To read a sensitivity plot, compare how far each curve falls with how well the plotted quantity is known. Here a spring model of diamond-structure crystals has bond-bending stiffness $\beta$, bond-stretching stiffness $\alpha_v$ under compression, and a coupling $\kappa$ between the stretches of neighbouring bonds. Without $\kappa$, two ratios of elastic constants equal 1: $R=2C_{44}(C_{11}+C_{12})/[(C_{11}-C_{12})(C_{11}+3C_{12})]$, and a companion using $C_{44}^0$, the shear constant with the sublattices clamped.

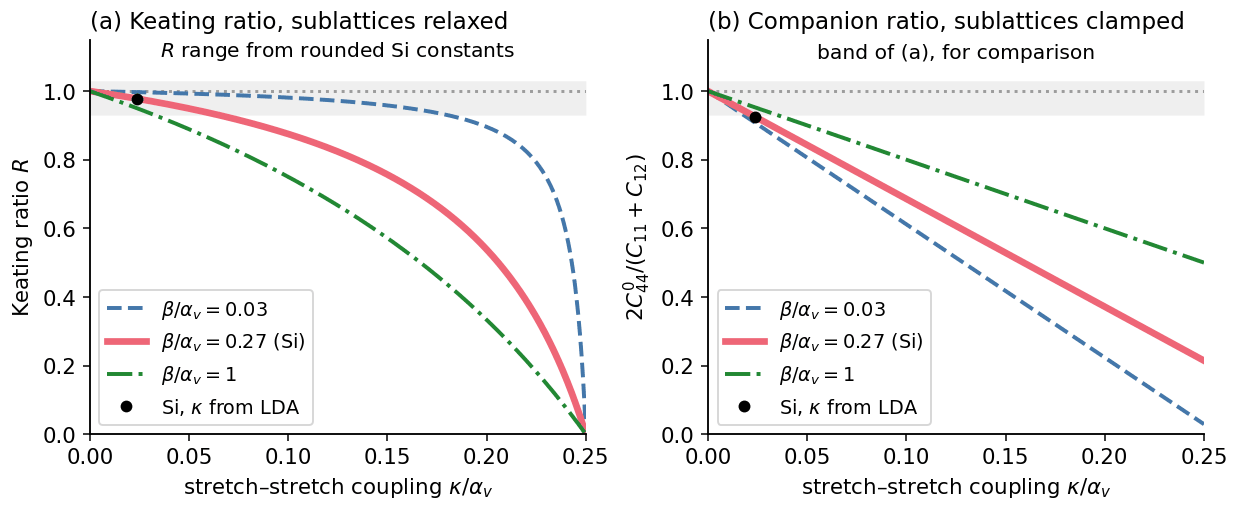

**Compare the drops.** At $\kappa/\alpha_v=0.10$, the blue dashed curve has lost about 0.02 in (a) and 0.39 in (b), some twenty times more. Relaxed shear loads stretching and bending like springs in series, so the softer one, bending, hides the change in stretching.

**Find where the hiding ends.** Coupling lowers the stretching stiffness in shear to $\alpha_v-4\kappa$. Blue plunges in (a) once this is down to about $\beta$, close to the right edge.

**Use the band.** Rounded silicon constants leave $R$ uncertain over the band's height, 0.10. Along the solid silicon curve in (a), coupling up to the dot costs at most 0.02, negligible at this precision. Where the curve leaves the band, near $\kappa/\alpha_v=0.065$, the drop is 0.07, no longer negligible. The dot's $\kappa$ is itself provisional, fitted to a small-basis density-functional value of $C_{44}^0$.